# Margin comments on the standard and total quasi-steady-state approximations

## 1. The scheme and its premises

*The line: "A catalyst C binds a substrate S, and the complex CS gives product."*

The scheme is

$$\mathrm{C}+\mathrm{S}\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{CS}\;\overset{k_2}{\longrightarrow}\;\mathrm{C}+\mathrm{P}.$$

The premises are a uniform mixture at constant volume and temperature, mass-action rates, positive rate constants, one substrate per catalyst, an irreversible second step, and a product that does not bind. At $t=0$ the free substrate is $S_0$, the free catalyst is $C_0$, and there is neither complex nor product.

Write $S$ for free substrate and $c$ for complex, both as concentrations. Each step that consumes free catalyst makes complex and the reverse, so free catalyst is $C_0-c$. Hence

$$\frac{dS}{dt}=-k_1(C_0-c)S+k_{-1}c,\qquad \frac{dc}{dt}=k_1(C_0-c)S-(k_{-1}+k_2)c .$$

Two concentrations summarise the constants:

$$K=\frac{k_{-1}+k_2}{k_1},\qquad L=\frac{k_2}{k_1}.$$

Since $k_{-1}>0$, $L<K$.

The signs of the rates at the borders confine the motion. At $c=0$, $dc/dt=k_1C_0S\ge 0$. At $S=0$, $dS/dt=k_{-1}c\ge 0$. At $c=C_0$, $dc/dt<0$. So $S\ge 0$ and $0\le c\le C_0$ throughout. Adding the two equations gives $d(S+c)/dt=-k_2c\le 0$, so $S+c\le S_0$.

## 2. Where the fast time comes from

*The line: "The complex builds up in a time $t_c=1/[k_1(S_0+K)]$."*

This time belongs to a trial assumption: $S$ stays at $S_0$ while the complex forms. The second rate equation is then linear,

$$\frac{dc}{dt}=k_1C_0S_0-k_1(S_0+K)c ,$$

and its solution with $c(0)=0$ is

$$c(t)=\bar c\,\bigl(1-e^{-t/t_c}\bigr),\qquad \bar c=\frac{C_0S_0}{S_0+K},\qquad t_c=\frac{1}{k_1(S_0+K)} .$$

The assumption has to be checked afterwards, which comment 4 does.

## 3. Where the slow time comes from

*The line: "The substrate is consumed in a time $t_s=(S_0+K)/(k_2C_0)$."*

The standard approximation sets $dc/dt=0$ at the current $S$, which gives $c=C_0S/(S+K)$. Adding the two rate equations with $dc/dt=0$ leaves

$$\frac{dS}{dt}=-k_2c=-\frac{k_2C_0S}{S+K},\qquad S(0)=S_0 .$$

The slow time is defined as the starting amount divided by the starting speed of this reduced equation:

$$t_s=\frac{S_0}{k_2C_0S_0/(S_0+K)}=\frac{S_0+K}{k_2C_0}.$$

## 4. Why comparing the two times is not enough

*The line: "Hence the approximation needs $C_0/(S_0+K)\ll 1$."*

The ratio of the two times is a different quantity:

$$\frac{t_c}{t_s}=\frac{k_2C_0}{k_1(S_0+K)^2}=\frac{L}{S_0+K}\cdot\frac{C_0}{S_0+K}.$$

The first factor is below 1 because $L<K$. A small ratio of times is therefore a weaker demand than a small

$$\varepsilon_S=\frac{C_0}{S_0+K}.$$

The stronger demand comes from the trial assumption of comment 2. Since $S\le S_0$ and $c\ge 0$,

$$-\frac{dS}{dt}=k_1(C_0-c)S-k_{-1}c\le k_1C_0S_0 .$$

The fraction of substrate lost during $t_c$ is thus at most

$$\frac{k_1C_0S_0\,t_c}{S_0}=\frac{C_0}{S_0+K}=\varepsilon_S .$$

If $\varepsilon_S\ll1$, $S$ is nearly constant during the build-up, and $t_c\ll t_s$ follows as well.

A mass balance shows what goes wrong when $\varepsilon_S$ is not small. The reduced equation starts with free substrate $S_0$ and, at the same moment, with complex $\bar c$. Its total is

$$S_0+\bar c=S_0(1+\varepsilon_S),$$

whereas the charge contained $S_0$. So $\varepsilon_S$ is the relative error of the starting balance. With $C_0>S_0+K$, the reduced description places more substrate in the complex than was supplied.

## 5. Why the total substrate is the better slow variable

*The line: "Replace $S$ by $T=S+c$."*

Binding moves substrate from $S$ to $c$ and leaves the sum alone. With $S=T-c$ the rate equations become, without approximation,

$$\frac{dT}{dt}=-k_2c,\qquad \frac{dc}{dt}=k_1\bigl[(C_0-c)(T-c)-Kc\bigr],\qquad T(0)=S_0 .$$

The large binding term $k_1C_0S_0$, which caused the depletion in comment 4, is absent from $dT/dt$.

## 6. Which root to take

*The line: "Setting $dc/dt=0$ gives a quadratic."*

Define $b=C_0+K+T$. The bracket in comment 5 expands to $c^2-bc+C_0T$, with roots

$$c_\mp=\frac{b\mp\sqrt{\Delta}}{2},\qquad \Delta=b^2-4C_0T .$$

Expanding the squares confirms a second form,

$$\Delta=(T+K-C_0)^2+4KC_0 ,$$

so $\Delta>0$ and the roots are real and distinct.

Let $m$ be the smaller of $C_0$ and $T$, with $T>0$. At $c=0$ the bracket equals $C_0T>0$. At $c=m$ one factor of the product vanishes and the bracket equals $-Km<0$. One root therefore lies between 0 and $m$, and the other lies above $m$. The complex cannot exceed $m$, so the admissible root is

$$c_-(T)=\frac{C_0+K+T-\sqrt{(C_0+K+T)^2-4C_0T}}{2}.$$

The total quasi-steady-state approximation is $dT/dt=-k_2c_-(T)$ with $T(0)=S_0$.

## 7. The fast time at fixed total substrate

*The line: "The transient lasts about $1/(k_1\sqrt\Delta)$."*

Hold $T$ fixed. The rate factorises as $dc/dt=k_1(c-c_-)(c-c_+)$. For $u=(c-c_-)/(c-c_+)$ the chain rule gives

$$\frac{d\ln u}{dt}=\frac{dc}{dt}\,\frac{c_--c_+}{(c-c_-)(c-c_+)}=-k_1(c_+-c_-)=-k_1\sqrt\Delta .$$

From $c(0)=0$ follows $u(0)=r=c_-/c_+$. Solving for $c$,

$$c(t)=c_-\,\frac{1-e^{-t/\tau}}{1-r\,e^{-t/\tau}},\qquad \tau=\frac{1}{k_1\sqrt\Delta}.$$

The remaining gap is

$$c_--c=c_-e^{-t/\tau}\,\frac{1-r}{1-re^{-t/\tau}}\le c_-e^{-t/\tau},$$

because $e^{-t/\tau}\le1$. So $\tau$ bounds the whole build-up from zero, not just its last part.

## 8. One small parameter now serves both purposes

*The line: "The approximation holds if the transient is short."*

The slow time is again amount over speed, $t_T=T/[k_2c_-(T)]$, and the ratio of times is

$$\varepsilon_T=\frac{\tau}{t_T}=\frac{k_2c_-}{k_1T\sqrt\Delta}=\frac{L\,c_-}{T\sqrt\Delta}.$$

At the start $T=S_0$. The true complex never exceeds $c_-(S_0)$: at that value the bracket in comment 5 is zero for $T=S_0$ and no larger for $T\le S_0$, so $dc/dt\le0$ there. The fraction of $T$ lost during $\tau$ is then at most

$$\frac{k_2c_-(S_0)\,\tau}{S_0}=\varepsilon_T(S_0).$$

The ratio of times and the depletion bound coincide. In comment 4 they differed because binding itself depleted the chosen variable.

## 9. The bound for any loading

*The line: "The small parameter never exceeds one quarter."*

The product of the roots is $c_-c_+=C_0T$, so $c_-=2C_0T/(b+\sqrt\Delta)$. Insert this:

$$\varepsilon_T=\frac{2LC_0}{\sqrt\Delta\,\bigl(b+\sqrt\Delta\bigr)} .$$

Two lower limits finish the proof.

- The second form of $\Delta$ in comment 6 gives $\sqrt\Delta\ge2\sqrt{KC_0}$.
- From $(\sqrt{C_0}-\sqrt K)^2\ge0$ follows $C_0+K\ge2\sqrt{KC_0}$, and $T>0$ makes $b>2\sqrt{KC_0}$.

The denominator therefore exceeds $2\sqrt{KC_0}\,\bigl(2\sqrt{KC_0}+2\sqrt{KC_0}\bigr)=8KC_0$, and

$$\boxed{\;\varepsilon_T<\frac{L/K}{4}=\frac{k_2}{4(k_{-1}+k_2)}<\frac14\;}$$

for every positive $C_0$ and $T$.

The constant cannot be lowered. As $T\to0$, $\sqrt\Delta\to C_0+K$ and

$$\varepsilon_T\to\varepsilon_0=\frac{LC_0}{(C_0+K)^2},$$

which equals $(L/K)/4$ at $C_0=K$. The bound is approached there, and it is not reached at positive $T$.

A bound of $1/4$ alone does not make the parameter much smaller than 1. A sufficient condition for that, at any loading, is $k_2\ll k_{-1}$.

## 10. The bound also covers the later course

*The line: "After the transient, $c$ follows $c_-(T)$."*

As $T$ falls, the target $c_-(T)$ moves, and the complex lags behind it. Let $y=c-c_-(T)$, and let a prime denote $d/dT$. Since $c_+-c_-=\sqrt\Delta$,

$$\frac{dy}{dt}=-k_1\bigl(\sqrt\Delta-y\bigr)y+k_2c_-'\,(c_-+y).$$

Differentiating $(C_0-c_-)(T-c_-)=Kc_-$ with respect to $T$ gives

$$c_-'=\frac{C_0-c_-}{\sqrt\Delta},\qquad \sqrt\Delta=(C_0-c_-)+(T-c_-)+K .$$

The leading restoring term $-k_1\sqrt\Delta\,y$ balances the drift $k_2c_-'c_-$ at a lag $y_*$ with

$$\frac{y_*}{c_-}=\frac{L\,c_-'}{\sqrt\Delta}.$$

The same quadratic, rearranged, reads $c_-/T=(C_0-c_-)/(K+C_0-c_-)$. Its denominator is no larger than $\sqrt\Delta$, so $c_-'\le c_-/T$. Therefore

$$\frac{y_*}{c_-}\le\varepsilon_T(T)<\frac{L/K}{4}$$

at each stage of the reaction.

The two terms left out are bounded likewise. Relative to the restoring term at $y_*$, the term in $y^2$ has size $y_*/\sqrt\Delta=Lc_-c_-'/\Delta$. With $c_-\le C_0$, $c_-'<1$ and $\Delta\ge4KC_0$, this is below $(L/K)/4$. The term $k_2c_-'y$ has relative size $Lc_-'/\sqrt\Delta$, which was bounded above.

## 11. A check against the final decay

*The line: "The last substrate disappears exponentially."*

Since $k_2\int c\,dt\le S_0$ and $dc/dt$ is bounded, $c\to0$. A positive limit of $T$ would then make $dc/dt$ tend to a positive value, which contradicts $c\to0$, so $T\to0$ too. Near this rest state the equations of comment 5 become linear:

$$\frac{dT}{dt}=-k_2c,\qquad \frac{dc}{dt}=k_1C_0T-k_1(C_0+K)c .$$

Solutions proportional to $e^{-\lambda t}$ require

$$p(\lambda)=\lambda^2-k_1(C_0+K)\lambda+k_1k_2C_0=0 .$$

At $\lambda=k_2$ the polynomial equals $-k_2k_{-1}<0$, so $k_2$ lies between two real roots. The first linear equation gives $c/T=\lambda/k_2$ along each mode. The larger root would mean $c>T$, which is excluded. At a stable node with distinct decay constants, each trajectory approaches along one of the modes, so the smaller root $\lambda_-$ governs the end of the reaction.

For small $T$, the total approximation gives $c_-\approx C_0T/(C_0+K)$ and the decay constant $\kappa_T=k_2C_0/(C_0+K)$. Solving the quadratic and dividing by $\kappa_T$,

$$\frac{\lambda_-}{\kappa_T}=\frac{2}{1+\sqrt{1-4\varepsilon_0}} .$$

The same parameter $\varepsilon_0$ appears as in comment 9. Because $4\varepsilon_0\le L/K<1$, the ratio lies between 1 and 2.

The standard approximation gives $\kappa_S=k_2C_0/K$ for small $S$, so

$$\frac{\kappa_S}{\kappa_T}=1+\frac{C_0}{K}.$$

A small $\varepsilon_S$ at the start does not by itself make this factor close to 1, since $S_0$ has dropped out. Agreement of $\kappa_S$ with $\kappa_T$ needs $C_0\ll K$.

## 12. Numbers for a catalyst in excess over an ester

*The line: "With excess catalyst, use the total form."*

Take a model photoresist film of uniform composition. A mobile acid C binds an ester group S of the polymer, and the complex releases the acid and the cleaved group P. The premises of comment 1 are imposed on this model. Concentrations are numbers per volume.

The film holds $C_0=$ 0.5 nm$^{-3}$ of acid and $S_0=$ 0.05 nm$^{-3}$ of ester groups. The assumed rate constants are $k_1=$ 2 nm$^3$ s$^{-1}$, $k_{-1}=$ 0.38 s$^{-1}$ and $k_2=$ 0.02 s$^{-1}$. They give $K=$ 0.200 nm$^{-3}$ and $L=$ 0.0100 nm$^{-3}$.

| Quantity | Standard form | Total form |
|---|---|---|
| Fast time / s | 2.00 | 0.735 |
| Slow time / s | 25.0 | 71.5 |
| Ratio of times | 0.0800 | 0.0103 |
| Depletion parameter | 2.00 | 0.0103 |
| Starting complex / nm$^{-3}$ | 0.100 | 0.0350 |
| Final decay constant / s$^{-1}$ | 0.0500 | 0.0143 |

The ratio of times in the standard form is below one tenth and would suggest that the form is valid. Its depletion parameter exceeds 1, and it assigns more ester to the complex than the film contains. Its final decay constant also exceeds $k_2$, although $dT/dt=-k_2c$ with $c\le T$ forbids a faster relative loss than $k_2$.

The total form has $\varepsilon_T=$ 0.0103, below the loading-independent bound $(L/K)/4=$ 0.0125. The decay constant from the full linear equations is $\lambda_-=$ 0.01443 s$^{-1}$, compared with $\kappa_T=$ 0.01429 s$^{-1}$; their ratio is 1.010. For this model film, the total form passes the test that the standard form fails.

Only $\varepsilon_T$ turns over as the acid concentration rises, staying below $(L/K)/4$, while $\varepsilon_S$ and $t_c/t_s$ keep growing in proportion to $C_0$. The three parameters are plotted at the start of the reaction against $C_0$, with $S_0=$ 0.05 nm$^{-3}$ and the rate constants of the film held fixed. At low $C_0$ the two ratios of times, $\varepsilon_T$ and $t_c/t_s$, nearly coincide.

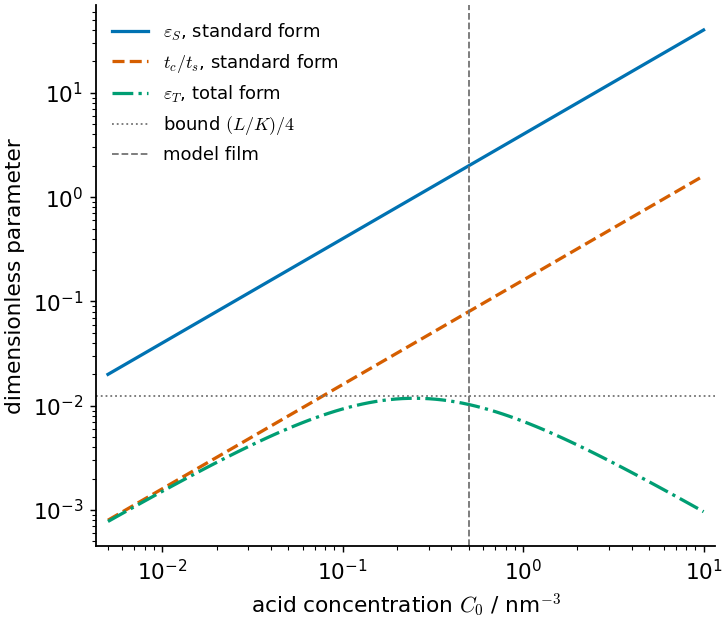

